Apparent current exponent of a self-heated solder joint

Result

A solder joint whose life follows t = A j⁻ⁿ exp[Eₐ/(kT)] and whose temperature follows T = T₀ + B j² has, at fixed ambient temperature T₀, the local current exponent

n_app = n + 2Eₐ(T − T₀)/(kT²).   (1)

The second term is the share of Joule heating. It enters because a change of current at fixed ambient temperature also changes the temperature of the joint.

Premises and conventions

The joint is a model SnPb bump fed by a resistive Al trace. The current density j is the current I divided by the area S of the bump's contact opening. T is the absolute temperature of the bump, taken as uniform, and k is the Boltzmann constant. The life t is the median time to failure under constant current. Its law is

t = A j⁻ⁿ exp[Eₐ/(kT)],   (2)

with A, n and Eₐ independent of j and T, and Eₐ > 0. In logarithms, j and t stand for their numerical values in fixed units; a change of units adds a constant to ln j or ln t and leaves every slope unchanged.

The trace, of resistance R, is taken as the sole source of heat. In the steady state the bump lies above ambient by the power I²R times a transfer thermal resistance Θ, defined as the temperature rise of the bump per unit power released in the trace. With I = jS,

T − T₀ = ΘR(jS)² = B j²,   B = ΘRS².   (3)

R, Θ and S are constants, so B is a positive constant.

The apparent exponent is the negative slope of life against current density on logarithmic axes, at fixed ambient temperature:

n_app = −(∂ln t/∂ln j) at constant T₀.   (4)

First derivation: the chain rule at one current density

The logarithm of equation (2) is

ln t = ln A − n ln j + Eₐ/(kT).   (5)

Regard ln t first as a function of the two independent variables ln j and T. Its partial slopes are

(∂ln t/∂ln j) at constant T = −n,
(∂ln t/∂T) at constant j = −Eₐ/(kT²).   (6)

At fixed ambient temperature, T is itself a function of j. Since d/d(ln j) = j d/dj, equation (3) gives

(∂T/∂ln j) at constant T₀ = j · 2Bj = 2Bj² = 2(T − T₀).   (7)

The chain rule joins the three slopes:

(∂ln t/∂ln j) at constant T₀ = −n + [−Eₐ/(kT²)] · 2(T − T₀).   (8)

Reversing the sign, as definition (4) requires, yields equation (1). The factor 2 is the power of j in the heating law, and the factor 1/T² comes from the slope of 1/T.

Second derivation: two lives and a squeeze

This route differentiates neither the life law nor the heating law. It starts from the lives t₁ and t₂ at two current densities j₁ < j₂ and the same ambient temperature. The exponent of the power law that passes through both points is

N(j₁, j₂) = ln(t₁/t₂)/ln(j₂/j₁).   (9)

Division of the two lives removes A:

t₁/t₂ = (j₂/j₁)ⁿ exp[(Eₐ/k)(1/T₁ − 1/T₂)].   (10)

The difference of the reciprocal temperatures follows from equation (3) by algebra:

1/T₁ − 1/T₂ = (T₂ − T₁)/(T₁T₂) = B(j₂² − j₁²)/(T₁T₂).   (11)

Here T₀ has cancelled from the numerator because it is the same in both tests. Insert equations (10) and (11) into equation (9), and write ln(j₂/j₁) = ½ ln(j₂²/j₁²). Then

N(j₁, j₂) = n + 2EₐBL/(kT₁T₂),   L = (j₂² − j₁²)/ln(j₂²/j₁²).   (12)

L is the logarithmic mean of j₁² and j₂². To bound it, set x = j₂²/j₁² > 1 and write ln x as the area under 1/u from u = 1 to u = x. On this interval 1/u lies between 1/x and 1, so that

1 − 1/x < ln x < x − 1.   (13)

Since j₂² − j₁² = j₁²(x − 1) = j₂²(1 − 1/x), the two inequalities give

j₁² < L < j₂².   (14)

The two-point exponent is therefore confined between

n + 2EₐBj₁²/(kT₁T₂) and n + 2EₐBj₂²/(kT₁T₂).   (15)

Now let one current density approach the other, with common value j. By equation (3), T₁ and T₂ approach the same T. Both bounds approach n + 2EₐBj²/(kT²), and N is squeezed to this value. N is unchanged when the labels 1 and 2 are exchanged, so the limit is the same from either side. It is the slope defined in equation (4), and Bj² = T − T₀ turns it into equation (1).

A numerical case

The ambient temperature is 393 K. The model has an assumed opening area of 8 × 10⁻⁵ cm², an assumed trace resistance of 0.8 Ω and an assumed transfer thermal resistance of 50 K/W. The assumed life parameters are n = 2 and Eₐ = 0.8 eV. Equation (3) gives B = 2.56 × 10⁻⁷ K cm⁴/A². The numbers below belong to this model.

j (A/cm²) | T − T₀ (K) | T (K) | n_app
2 × 10³ | 1.02 | 394.0 | 2.12
8 × 10³ | 16.4 | 409.4 | 3.82
10⁴ | 25.6 | 418.6 | 4.71
1.2 × 10⁴ | 36.9 | 429.9 | 5.70

For tests at 8 × 10³ and 1.2 × 10⁴ A/cm², the life law gives a life ratio t₁/t₂ of 6.63. Equation (9) turns this ratio into a two-point exponent of 4.66. The bounds (15) are 3.73 and 5.89, and the two-point exponent lies between them. The local exponent at the intermediate density of 10⁴ A/cm² is 4.71.

Consequences for reading and extrapolating a test

Equation (1) can be solved for the exponent of the life law:

n = n_app − 2Eₐ(T − T₀)/(kT²).   (16)

The correction needs the bump temperature as well as the ambient temperature. If the ambient temperature is instead readjusted at each current so that T₁ = T₂, the exponential in equation (10) equals one and the two-point exponent is n itself.

Write r = T − T₀ for the temperature rise. The heating term is proportional to r/(T₀ + r)², whose derivative with respect to r is (T₀ − r)/(T₀ + r)³. It therefore grows with current as long as r < T₀. It reaches its maximum, Eₐ/(2kT₀), at r = T₀, and it vanishes as j tends to zero.

This growth fixes the sign of an extrapolation error. Let j be the test density, with r < T₀, and let jᵤ < j be a lower density of use at the same ambient temperature. Integration of definition (4) gives

ln[t(jᵤ)/t(j)] = ∫ n_app(j′) d(ln j′), from jᵤ to j.   (17)

Throughout the interval n_app(j′) is smaller than its value at the upper end. The integral is thus smaller than n_app(j) ln(j/jᵤ). A power law that keeps the exponent found at the test density predicts too long a life at the lower density. The ratio of predicted life to model life is

F = (j/jᵤ)^(n_app − n) exp[−(Eₐ/k)(1/Tᵤ − 1/T)],   (18)

where n_app and T are taken at j, and Tᵤ = T₀ + Bjᵤ². Between 10⁴ and 2 × 10³ A/cm² the model gives F = 19.7.

The density of use jᵤ is varied up to the test density j = 10⁴ A/cm², and the life is plotted relative to the life at j, with T₀ = 393 K, B = 2.56 × 10⁻⁷ K cm⁴/A², n = 2 and Eₐ = 0.8 eV held fixed. The power law with the exponent 4.71 has the slope of the model curve at the test density. Towards lower densities the model curve flattens, and the power law rises ever further above it.

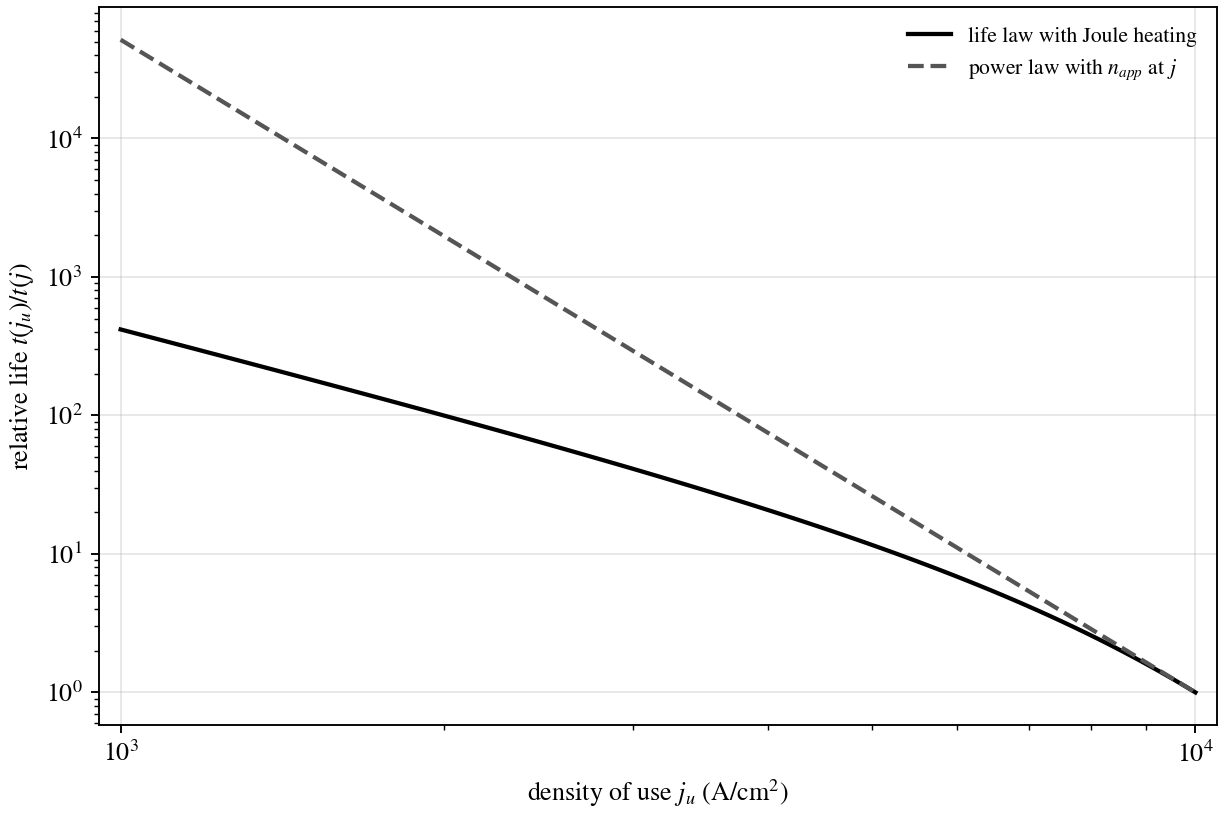

What each route assumes

Both routes assume the life law (2), the heating law (3), a uniform bump temperature and a fixed ambient temperature. They differ in where these premises have to hold.

The first route uses slopes at a single current density. It needs the two partial slopes (6) and the heating slope (7) at that point, and it requires ln t and T to be differentiable there. For any other differentiable heating law, the same chain rule gives

n_app = n + [Eₐ/(kT²)] (∂T/∂ln j) at constant T₀.   (19)

A trace whose resistance changes with temperature shows how this works. Suppose that the trace has the temperature of the bump and that R = R₀[1 + α(T − T₀)], with constant α > 0. With b = ΘR₀S², the heat balance is r = bj²(1 + αr). For αbj² < 1 its solution is

r = bj²/(1 − αbj²).   (20)

Differentiation gives ∂r/∂ln j = 2bj²/(1 − αbj²)². Because 1/(1 − αbj²) = 1 + αr, this slope equals 2r(1 + αr), and

n_app = n + 2Eₐr(1 + αr)/(kT²).   (21)

The heating term is larger than in equation (1) by the factor 1 + αr at the same rise and the same ambient temperature. With an assumed α of 0.004 K⁻¹ and the rise of 25.6 K, the apparent exponent becomes 4.99 instead of 4.71. Equation (1) thus rests on a constant trace resistance, and equation (21) replaces it when the resistance is linear in temperature.

The second route compares two separate tests. For the two-point formula (12), the same A, n, Eₐ, B and T₀ must apply at both current densities. This includes the same joint construction and the same failure criterion, since a change of either could alter A. For the limit, these conditions need to hold in an interval around j. The route uses the continuity of Bj² and the bounds on the logarithm, and it requires no slope of the life law or the heating law to be known beforehand. In return it supplies the exponent for a finite pair of currents, together with its bounds.